\section*{Collecting area of a honeycomb precipitator for titania aggregates}

\subsection*{The model and its conventions}

A wet tubular precipitator removes titania aggregates from an exhaust stream. Its tubes are hexagonal and stand side by side as a honeycomb: one central tube, a ring of 6 around it and a ring of 12 around that, so that $N=19$. Each tube has a discharge wire on its axis, and a water film covers every wall face that looks into a tube. Neighbouring tubes share one thin metal sheet. The outer faces of the bundle touch no dusty gas.

Each sheet has width $b=100$\,mm and length $L=2$\,m. The bundle carries a volumetric flow $Q=0.5$\,m$^3$/s, divided equally among the tubes, with an inlet titania concentration $c_0=200$\,mg/m$^3$. These are the data of the exercise. Sheet thickness is set to zero in the area count.

The derivation uses the following premises.
\begin{itemize}
\item The flow is steady, and $Q$ is constant along the tubes.
\item Turbulence keeps the concentration of each class of aggregates uniform over a tube's cross-section. There is no mixing along the axis.
\item An aggregate that reaches the film stays there. Aggregates neither merge nor break up in the gas.
\item The migration velocity $w$ of a class is its mass flux to the wall, averaged over the wall, divided by its concentration in the gas. It is constant along the tube.
\end{itemize}

The aggregates differ in $w$. Let $f(w)\,dw$ be the fraction of the inlet titania \emph{mass} with migration velocity between $w$ and $w+dw$. The model takes a gamma distribution with mean $\bar w$ and shape $m>0$:
\begin{equation}
f(w)=\frac{1}{\Gamma(m)}\left(\frac{m}{\bar w}\right)^{m} w^{m-1}e^{-mw/\bar w},\qquad w>0 .
\label{eq:gamma}
\end{equation}
Its standard deviation is $\bar w/\sqrt m$. The assumed parameters are $\bar w=0.08$\,m/s and $m=3$, which give a relative standard deviation of 0.577. Penetration $P$ means outlet titania mass flow divided by inlet titania mass flow.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and the penetration it reaches is not that of the precipitator.}

The drawing of the bundle lists $n_{\mathrm s}=72$ wall sheets, each of area $bL$. The attempt takes their sum as the collecting area:
\begin{equation}
A_{\mathrm s}=n_{\mathrm s}\,bL=14.4\ \mathrm{m^2}.
\label{eq:wrongarea}
\end{equation}
It then lets each class decay by the factor $\exp(-wA_{\mathrm s}/Q)$ and averages this factor over the distribution \eqref{eq:gamma}:
\begin{equation}
P_{\mathrm s}=\int_0^\infty f(w)\,e^{-wA_{\mathrm s}/Q}\,dw
=\left(1+\frac{\bar w A_{\mathrm s}}{mQ}\right)^{-m}=0.181.
\label{eq:wrongP}
\end{equation}
The attempt concludes that the outlet carries 36.2\,mg/m$^3$ of titania. This is the wrong answer.

\subsection*{The symptom}

Apply the same recipe to a single tube of the bundle. It is enclosed by 6 sheets, each of which shows it one face, so its collecting area is $6bL$. Its flow is $Q/N$. The recipe gives
\begin{equation}
P_1=\left(1+\frac{\bar w\,6bL}{m\,Q/N}\right)^{-m}=0.0919.
\label{eq:single}
\end{equation}

The tubes are equal, carry equal flows and receive the same dust. Each therefore passes the same fraction $P_1$ of its inlet mass. Adding the outlet mass flows and dividing by the total inlet mass flow gives
\begin{equation}
P=\frac{N\,(Q/N)\,c_0P_1}{Q\,c_0}=P_1 .
\label{eq:parallel}
\end{equation}
The bundle must have the penetration of one tube. The attempt gives 0.181 for the bundle and 0.0919 for the tube, so it contradicts itself.

The contradiction can also be stated without numbers. Separate the tubes and give each its own complete wall, leaving its interior and its flow as they were. Nothing changes for the dust, yet the number of sheets rises, and the recipe predicts a lower penetration. A quantity that changes while every tube interior stays the same cannot be the collecting area.

\subsection*{The faulty line}

The fault is in equation \eqref{eq:wrongarea}. It counts each sheet once, although a sheet between two tubes collects on both faces. The integral in \eqref{eq:wrongP} is evaluated correctly, but with the wrong area.

To mend the line, sort the sheets. Parallel to each of three directions, the tubes of the bundle form rows of 3, 4, 5, 4 and 3. Within these rows, $2+3+4+3+2$ pairs of neighbours share a sheet. The three directions together give $n_2=42$ shared sheets. The remaining $n_1=n_{\mathrm s}-n_2=30$ sheets form the outside of the bundle and collect on their inner face alone. Hence
\begin{equation}
A=(2n_2+n_1)\,bL=6N\,bL=22.8\ \mathrm{m^2}.
\label{eq:area}
\end{equation}
The second form counts the same faces from inside the tubes: 6 faces in each of $N$ tubes, or 114 in all.

Doubling the whole sheet area would not mend the line. It would add the $n_1$ outer faces of the bundle, which touch no dusty gas.

\subsection*{The mended derivation}

\paragraph{One class in one tube.} Let $x$ be the distance from the inlet and $c(x)$ the concentration of the class with migration velocity $w$. A slice of length $dx$ has a wall area $6b\,dx$ facing the gas. The mass lost by the gas in the slice equals the mass reaching this wall:
\begin{equation}
\frac{Q}{N}\,dc=-w\,c\,6b\,dx .
\label{eq:balance}
\end{equation}
The wall area enters through the flux of dust out of this tube. The other side of the sheet enters the balance of the neighbouring tube. This is why a shared sheet counts twice in the total. Integration from $x=0$ to $x=L$ gives
\begin{equation}
\frac{c(L)}{c(0)}=\exp\left(-\frac{6NbL\,w}{Q}\right)=e^{-wA/Q},
\label{eq:deutsch}
\end{equation}
with the face area $A$ of \eqref{eq:area}. This is the Deutsch result for a single migration velocity.

\paragraph{All classes.} The classes do not interact, so the outlet mass is the sum of their outlet masses. With $f$ as the weight,
\begin{equation}
P=\int_0^\infty f(w)\,e^{-wA/Q}\,dw
=\frac{1}{\Gamma(m)}\left(\frac{m}{\bar w}\right)^m\int_0^\infty w^{m-1}
e^{-(m/\bar w+A/Q)w}\,dw .
\end{equation}
The remaining integral equals $\Gamma(m)\,(m/\bar w+A/Q)^{-m}$. Define the dimensionless number $X=\bar wA/Q$, which is 3.65 here. Then
\begin{equation}
\boxed{P=\left(1+\frac{\bar wA}{mQ}\right)^{-m}=\left(1+\frac{X}{m}\right)^{-m}}
\label{eq:result}
\end{equation}
For the bundle this gives $P=0.0919$, in agreement with the single tube in \eqref{eq:single}. The outlet concentration is 18.4\,mg/m$^3$.

\paragraph{Relation to the Deutsch result.} For $y\ge 0$ the inequality $\ln(1+y)\le y$ holds. With $y=X/m$ it gives $m\ln(1+X/m)\le X$, and therefore
\begin{equation}
P\ge e^{-X}=e^{-\bar wA/Q}.
\end{equation}
The spread in migration velocity thus never lowers the penetration below the Deutsch value at the same mean. At fixed $X$, $m\ln(1+X/m)$ tends to $X$ as $m\to\infty$, so the Deutsch value returns in the limit of vanishing spread.

\paragraph{What happens along the tube.} The mass still airborne at the outlet is distributed as $f(w)e^{-wA/Q}/P$. This is again a gamma distribution of shape $m$, with the mean
\begin{equation}
\bar w_{\mathrm{out}}=\frac{\bar w}{1+X/m}=0.0361\ \mathrm{m/s}.
\label{eq:survivors}
\end{equation}
The classes with large $w$ are depleted faster, and the surviving dust migrates more slowly on average than the inlet dust.

\subsection*{The size of the error}

Let $k=A_{\mathrm s}/A=n_{\mathrm s}/(6N)$ be the fraction of the collecting faces that the sheet count includes. Here $k=0.632$. Replacing $X$ by $kX$ in \eqref{eq:result} gives the wrong penetration, so the error factor is
\begin{equation}
\frac{P_{\mathrm s}}{P}=\left(\frac{m+X}{m+kX}\right)^m .
\label{eq:ratio}
\end{equation}
For the honeycomb this is 1.97. The following table sets it beside the same slip made with a single migration velocity $\bar w$.

\begin{center}
\begin{tabular}{lccc}
Model & Face area $A$ & Sheet area $A_{\mathrm s}$ & Error factor\\
\hline
Gamma distribution & 0.0919 & 0.181 & 1.97\\
Single velocity $\bar w$ & 0.0260 & 0.0999 & 3.83
\end{tabular}
\end{center}

The logarithm of \eqref{eq:ratio} explains the difference:
\begin{equation}
\ln\frac{P_{\mathrm s}}{P}=\int_k^1\frac{X}{1+tX/m}\,dt<(1-k)X ,
\label{eq:logratio}
\end{equation}
where $X>0$ and $k<1$. The right-hand side is the logarithm of the error factor for a single velocity. The denominator in the integral is the slowing of the surviving dust found in \eqref{eq:survivors}: the omitted area acts on dust that migrates more slowly than the inlet mean. As $X\to\infty$, the gamma error factor \eqref{eq:ratio} approaches $k^{-m}$, which is 3.97 here, while the factor $e^{(1-k)X}$ for a single velocity grows without bound.

\paragraph{Effect on a design.} Suppose the bundle must reach a penetration $P_*=0.05$ at the same flow. Solving \eqref{eq:result} for the tube length gives
\begin{equation}
L_*=\frac{mQ}{6Nb\,\bar w}\left(P_*^{-1/m}-1\right)=2.82\ \mathrm{m}.
\end{equation}
With the sheet count, $n_{\mathrm s}$ replaces $6N$, and the length becomes $L_*/k=4.46$\,m. The slip lengthens the tubes by the factor $1/k=1.58$, whatever the target penetration.

The correct face count and the wrong sheet count are compared in the plot of penetration against tube length, with $Q=0.5$\,m$^3$/s, $b=100$\,mm, $\bar w=0.08$\,m/s and $m=3$ held fixed. The sheet-count curve lies above the face-count curve and reaches the target $P_*=0.05$ only at 4.46\,m instead of 2.82\,m.

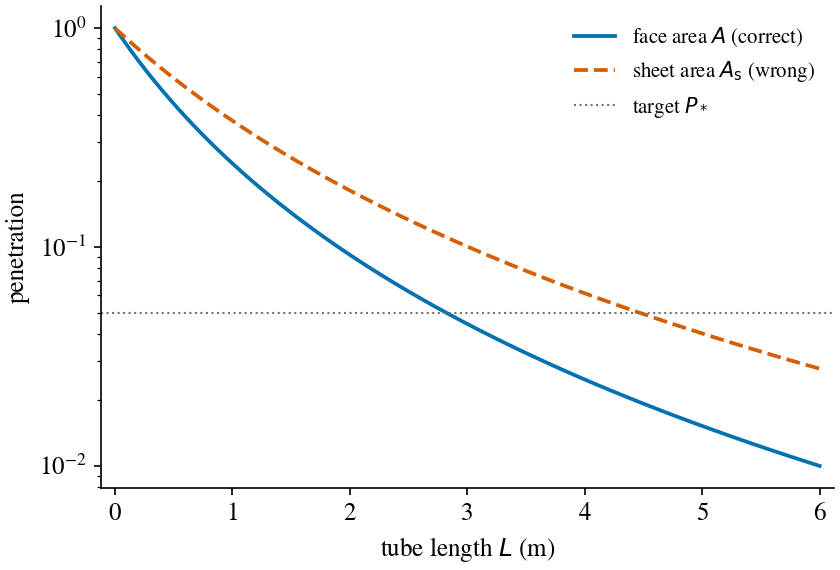

\paragraph{Effect on a fitted velocity.} The slip can also err in the other direction. Suppose the true penetration $P$ of the bundle is measured, and $\bar w$ is fitted with $m$ known and the area $A_{\mathrm s}$. Since $P$ depends on the product of velocity and area, the fit returns $\bar w/k=0.127$\,m/s instead of $\bar w$. If this value is then used for a single tube with its correct area $6bL$ and flow $Q/N$, the predicted penetration is
\begin{equation}
\left(1+\frac{X}{km}\right)^{-m}=0.0399,
\end{equation}
whereas the tube passes 0.0919. The miscount overstates the emission when $\bar w$ is known independently, and understates it when a velocity fitted with the miscounted area is carried over to a correctly counted tube.

Both errors are caught by one comparison: for equal tubes with equal flows, the area per unit flow of the bundle, $A/Q$, must equal that of one tube, $6bL/(Q/N)$.